\section*{Optimum radical-to-ion ratio in fluorocarbon etching of SiO$_2$}

An oxide surface in a CHF$_3$ plasma needs CF$_x$ radicals to form an active layer, yet further radicals turn that layer into a blocking polymer. In the three-state site model below, the fraction of active sites has a single maximum as a function of the ratio $r$ of radical flux to ion flux. With attachment probabilities $s$ and $p$ and ion removal yields $b$ and $c$, the maximum lies at $r_*=\sqrt{bc/(sp)}$ and has the height $1/\bigl(1+2\sqrt{bp/(sc)}\bigr)$. This page derives both expressions and then follows the surface as the source power changes.

\section{Premises and conventions}

The surface has $\sigma$ equal sites per unit area. Each site is in one of three states:
\begin{itemize}
\item state 0, bare oxide, with area fraction $\theta_0$;
\item state 1, oxide with an active CF$_x$ layer, with fraction $\theta_1$;
\item state 2, oxide blocked by polymer, with fraction $\theta_2$.
\end{itemize}
Since every site is in one of these states,
\begin{equation}
\theta_0+\theta_1+\theta_2=1 .
\label{sum}
\end{equation}

The CF$_x$ radical flux is $\Gamma_{\mathrm r}$ and the ion flux is $\Gamma_{\mathrm i}$, both counted as particles per unit area and time. Their ratio is
\begin{equation}
r=\frac{\Gamma_{\mathrm r}}{\Gamma_{\mathrm i}} .
\label{ratio}
\end{equation}
Four processes connect neighbouring states:
\begin{itemize}
\item $0\to1$: a radical striking a bare site attaches with probability $s$.
\item $1\to2$: a radical striking an active site attaches with probability $p$ and blocks it.
\item $1\to0$: ions remove the active layer together with one SiO$_2$ unit, with a yield of $b$ sites per ion striking active surface.
\item $2\to1$: ions remove the blocking polymer and restore the active layer, with a yield of $c$ sites per ion striking blocked surface.
\end{itemize}

The model contains no other process. In particular, there is no direct step between states 0 and 2, and oxide leaves through the step $1\to0$ alone. The four coefficients are positive and do not depend on the coverages or on $r$. For the change of source power this requires that a separate bias holds the ion energy fixed and that the mixture of radicals and ions keeps its composition. The flux that strikes a state is proportional to the area fraction of that state.

\section{Site balance}

Each process contributes its flux, times its coefficient, times the fraction of the state from which it starts. State 0 loses sites by attachment and gains them by etching. State 2 gains sites by polymer growth and loses them by ion removal. Hence
\begin{equation}
\sigma\frac{d\theta_0}{dt}=-s\Gamma_{\mathrm r}\theta_0+b\Gamma_{\mathrm i}\theta_1,
\qquad
\sigma\frac{d\theta_2}{dt}=p\Gamma_{\mathrm r}\theta_1-c\Gamma_{\mathrm i}\theta_2 .
\label{balance}
\end{equation}
The equation for $\theta_1$ follows from the constant sum (\ref{sum}) and carries no further information.

In the steady state both derivatives vanish. Dividing the two conditions by $\Gamma_{\mathrm i}$ gives
\begin{equation}
sr\,\theta_0=b\,\theta_1,
\qquad
pr\,\theta_1=c\,\theta_2 .
\label{links}
\end{equation}
The traffic is therefore balanced across each link of the chain separately. Solving for the outer states,
\begin{equation}
\theta_0=\frac{b}{sr}\,\theta_1,
\qquad
\theta_2=\frac{pr}{c}\,\theta_1 .
\label{outer}
\end{equation}
Insertion into (\ref{sum}) gives $\theta_1\,[1+b/(sr)+pr/c]=1$, so that
\begin{equation}
\theta_1(r)=\frac{1}{1+\dfrac{b}{sr}+\dfrac{pr}{c}} .
\label{theta}
\end{equation}
The second term in the denominator is the number of bare sites per active site. The third is the number of blocked sites per active site.

\subsection*{The surface reaches this state}

At fixed fluxes, measure time by $\tau=\Gamma_{\mathrm i}t/\sigma$, the ion dose per site. Replacing $\theta_1$ by $1-\theta_0-\theta_2$ in (\ref{balance}) gives
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}\theta_0\\ \theta_2\end{pmatrix}
=M\begin{pmatrix}\theta_0\\ \theta_2\end{pmatrix}
+\begin{pmatrix}b\\ pr\end{pmatrix},
\qquad
M=\begin{pmatrix}-(sr+b)&-b\\ -pr&-(pr+c)\end{pmatrix}.
\label{matrix}
\end{equation}
The trace of $M$ is $-(sr+b+pr+c)$, which is negative. Its determinant is
\begin{equation}
\det M=(sr+b)(pr+c)-bpr=sp\,r^2+sc\,r+bc ,
\label{det}
\end{equation}
which is positive. A real $2\times2$ matrix with negative trace and positive determinant has two eigenvalues with negative real part. Any deviation from the steady state therefore decays, and every initial surface tends to the coverage (\ref{theta}). Because $\det M\neq0$, this steady state is also unique.

\section{The optimum ratio}

The numerator of (\ref{theta}) is constant, so $\theta_1$ is largest where the sum $b/(sr)+pr/c$ is smallest. The first term falls with $r$ and the second rises. They are equal when $r^2=bc/(sp)$, which suggests the scale
\begin{equation}
r_*=\sqrt{\frac{bc}{sp}},
\qquad
x=\frac{r}{r_*},
\qquad
\kappa=\sqrt{\frac{bp}{sc}} .
\label{scale}
\end{equation}
In these variables the two terms become
\begin{equation}
\frac{b}{sr}=\frac{b}{s}\sqrt{\frac{sp}{bc}}\;\frac1x=\frac{\kappa}{x},
\qquad
\frac{pr}{c}=\frac{p}{c}\sqrt{\frac{bc}{sp}}\;x=\kappa x ,
\label{terms}
\end{equation}
and the coverage depends on $x$ and $\kappa$ alone:
\begin{equation}
\theta_1=\frac{1}{1+\kappa\,(x+1/x)} .
\label{scaled}
\end{equation}
For positive $x$,
\begin{equation}
x+\frac1x=2+\left(\sqrt{x}-\frac{1}{\sqrt{x}}\right)^2\ge 2 ,
\label{square}
\end{equation}
with equality if and only if $x=1$. The active coverage therefore has one maximum,
\begin{equation}
\theta_{1,\max}=\frac{1}{1+2\kappa}
=\frac{1}{1+2\sqrt{bp/(sc)}}
\quad\text{at}\quad
r=r_*=\sqrt{\frac{bc}{sp}} .
\label{result}
\end{equation}

Three consequences follow directly.

First, (\ref{outer}) and (\ref{terms}) give $\theta_0/\theta_2=1/x^2$. At the optimum the bare and blocked fractions are equal, each being $\kappa/(1+2\kappa)$.

Second, (\ref{scaled}) does not change when $x$ is replaced by $1/x$. A ratio too small by some factor costs as much active coverage as a ratio too large by the same factor.

Third, position and height respond differently to the ion yields. If $b$ and $c$ are both multiplied by $m$, then $r_*$ is multiplied by $m$, while $\kappa$ and the maximum coverage stay the same.

\section{Starvation, blocking and width}

The logarithmic slope of the coverage tells on which side of the optimum a surface operates. Write $A=b/(sr)$ and $B=pr/c$. Then $r\,dA/dr=-A$ and $r\,dB/dr=B$, and differentiation of $\ln\theta_1=-\ln(1+A+B)$ gives
\begin{equation}
\frac{d\ln\theta_1}{d\ln r}=\frac{A-B}{1+A+B}=\theta_0-\theta_2 .
\label{slope}
\end{equation}
The last step uses $\theta_0=A\theta_1$ and $\theta_2=B\theta_1$. When bare sites outnumber blocked ones, the surface is starved and more radicals per ion raise the active coverage. When blocked sites outnumber bare ones, more radicals per ion lower it.

Each ion removes on average
\begin{equation}
Y=b\,\theta_1
\label{yield}
\end{equation}
SiO$_2$ units, because an ion meets active surface with probability $\theta_1$ and each removal event takes one unit. At fixed $b$ the yield $Y$ peaks at the same $r_*$. Its two limits follow from (\ref{theta}):
\begin{equation}
\frac{Y}{r}\to s\quad(r\to0),
\qquad
rY\to\frac{bc}{p}\quad(r\to\infty).
\label{limits}
\end{equation}
In the starved limit, the removal $Y\Gamma_{\mathrm i}$ approaches $s\Gamma_{\mathrm r}$, the rate at which radicals attach to a bare surface. In the blocked limit the yield falls as $1/r$.

The width of the peak follows from setting (\ref{scaled}) equal to half its maximum:
\begin{equation}
1+\kappa\left(x+\frac1x\right)=2(1+2\kappa)
\quad\Longrightarrow\quad
x+\frac1x=4+\frac1\kappa .
\label{half}
\end{equation}
With $x=e^{u}$ the left side of the second equation is $2\cosh u$. The two half-height ratios are therefore
\begin{equation}
r_\pm=r_*\,e^{\pm u_{\mathrm h}},
\qquad
u_{\mathrm h}=\operatorname{arcosh}\left(2+\frac{1}{2\kappa}\right).
\label{width}
\end{equation}
A smaller $\kappa$ gives both a higher maximum coverage and a wider peak on the logarithmic scale of $r$.

\section{Yield per ion and etch rate}

Let $n$ be the number of SiO$_2$ units per unit volume of oxide. The etch rate, as a recession speed, is
\begin{equation}
v=\frac{Y\,\Gamma_{\mathrm i}}{n}=\frac{b\,\theta_1\Gamma_{\mathrm i}}{n} .
\label{rate}
\end{equation}
At fixed ion flux, $v$ is proportional to $\theta_1$ and peaks at $r_*$. At fixed radical flux the situation differs. Raising $\Gamma_{\mathrm i}$ then lowers $r$ in inverse proportion, and (\ref{slope}) gives
\begin{equation}
\left(\frac{\partial\ln v}{\partial\ln\Gamma_{\mathrm i}}\right)_{\Gamma_{\mathrm r}}
=1-(\theta_0-\theta_2)=\theta_1+2\theta_2>0 .
\label{fixedradical}
\end{equation}
The rate keeps rising with ion flux even where the yield per ion falls. The optimum ratio thus maximises the oxide removed per ion, and it maximises the etch rate when the ion flux is held constant.

\section{Source power in a CHF$_3$ plasma}

Source power $P$ changes both fluxes, so a relation between $P$ and $r$ is needed. The following plasma model supplies one. The electron density is proportional to $P$, and the ion flux follows it:
\begin{equation}
\Gamma_{\mathrm i}=kP .
\label{ionpower}
\end{equation}
CHF$_3$ enters at a constant rate $S$ per unit volume. Its density $N$ decreases by electron-impact dissociation at the frequency $aP$ and by pumping at the constant frequency $\nu$. The steady balance is $S=N(aP+\nu)$. With one CF$_x$ radical per dissociation, the radical production is
\begin{equation}
aPN=S\,\frac{aP}{aP+\nu}=S\,\frac{P}{P+P_0},
\qquad P_0=\frac{\nu}{a} .
\label{production}
\end{equation}
The total loss frequency of radicals is taken as constant, and so is the factor between their density and their flux to the wafer. The radical flux is then proportional to the production:
\begin{equation}
\Gamma_{\mathrm r}=G\,\frac{P}{P+P_0} ,
\label{radpower}
\end{equation}
where $G$ is the flux approached at complete dissociation. Division by (\ref{ionpower}) yields
\begin{equation}
r(P)=\frac{G}{k\,(P+P_0)} .
\label{rpower}
\end{equation}

The ratio falls steadily with power, from $G/(kP_0)$ in the limit of low power towards zero. If $G/(kP_0)>r_*$, it passes through the optimum at
\begin{equation}
P_*=\frac{G}{k\,r_*}-P_0 .
\label{pstar}
\end{equation}
Below $P_*$ the surface is on the blocked side, and above $P_*$ it is on the starved side. If $G/(kP_0)\le r_*$, the surface is on the starved side at every positive power, and the yield per ion falls throughout.

The etch rate behaves differently. From (\ref{rpower}), $d\ln r/d\ln P=-P/(P+P_0)$. Together with (\ref{slope}) and (\ref{rate}) this gives
\begin{equation}
\frac{d\ln v}{d\ln P}=1-(\theta_0-\theta_2)\,\frac{P}{P+P_0}>0 ,
\label{ratepower}
\end{equation}
because both $\theta_0-\theta_2$ and $P/(P+P_0)$ are smaller than 1. The rate rises at every power, through the yield maximum and beyond. By (\ref{limits}) and (\ref{radpower}) it approaches $sG/n$ at high power, where the supply of radicals sets the limit.

\section{Numerical illustration}

Consider a model oxide in a model CHF$_3$ plasma whose source power is varied at fixed ion energy. All surface and plasma parameters here are assumed:
\begin{itemize}
\item attachment probabilities $s=$ 0.1 and $p=$ 0.01;
\item removal yields $b=$ 0.6 and $c=$ 0.2;
\item ion flux coefficient $k=$ 0.2 nm$^{-2}$\,s$^{-1}$\,W$^{-1}$;
\item limiting radical flux $G=$ 2000 nm$^{-2}$\,s$^{-1}$ and dissociation power $P_0=$ 100 W;
\item oxide density $n=$ 22 SiO$_2$ units per nm$^3$.
\end{itemize}

Equation (\ref{scale}) gives $r_*=$ 11.0 radicals per ion and $\kappa=$ 0.548. The maximum active coverage is 0.477, and the bare and blocked fractions are then 0.261 each. From (\ref{width}), the yield stays above half its maximum for $r$ between 1.94 and 61.9.

The flux ratio $r$ is varied on a logarithmic scale in the figure, which shows the three steady-state area fractions at fixed $s=$ 0.1, $p=$ 0.01, $b=$ 0.6 and $c=$ 0.2. The active fraction $\theta_1$ peaks at $r_*$, exactly where the falling bare fraction $\theta_0$ crosses the rising blocked fraction $\theta_2$.

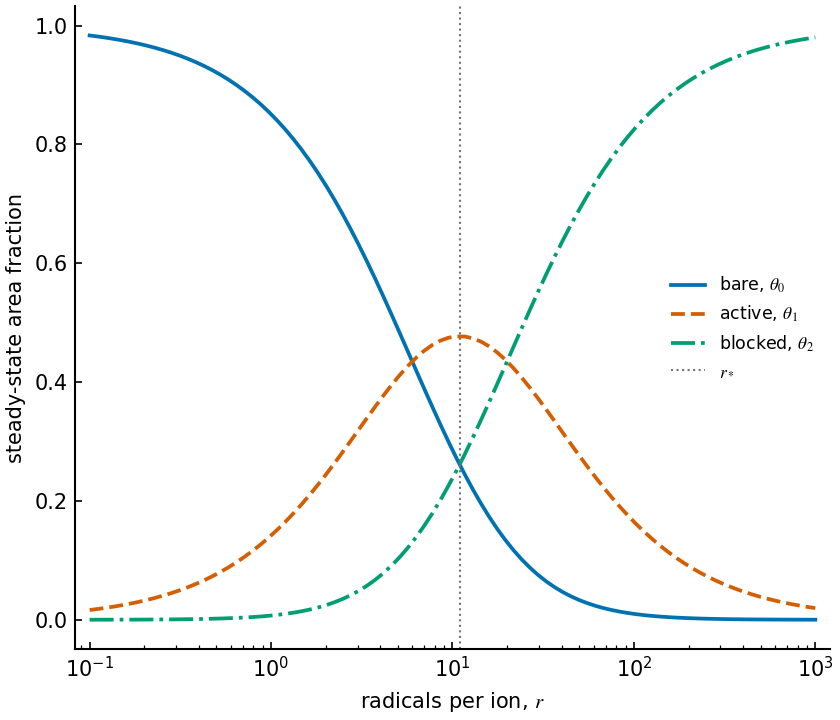

At low power the ratio tends to $G/(kP_0)=$ 100, which exceeds $r_*$, so the optimum is reached within the power range. Equation (\ref{pstar}) places it at $P_*=$ 813 W. The table compares this power with a lower and a higher setting.

\begin{center}
\begin{tabular}{ccccccc}
$P$ (W) & $r$ & $\theta_0$ & $\theta_1$ & $\theta_2$ & $Y$ & $v$ (nm/s)\\
\hline
200 & 33.3 & 0.0632 & 0.351 & 0.585 & 0.211 & 0.383\\
813 & 11.0 & 0.261 & 0.477 & 0.261 & 0.286 & 2.12\\
2500 & 3.85 & 0.567 & 0.363 & 0.0699 & 0.218 & 4.95
\end{tabular}
\end{center}

In the first row blocked sites outnumber bare ones, and in the last row the order is reversed. The yield per ion is largest in the middle row, while the etch rate rises from row to row. Between $P_*$ and 2500 W the ion flux grows by a factor of 3.08, the yield changes by a factor of 0.761, and the rate changes by their product, 2.34. The high-power limit of the rate in this model is $sG/n=$ 9.09 nm/s.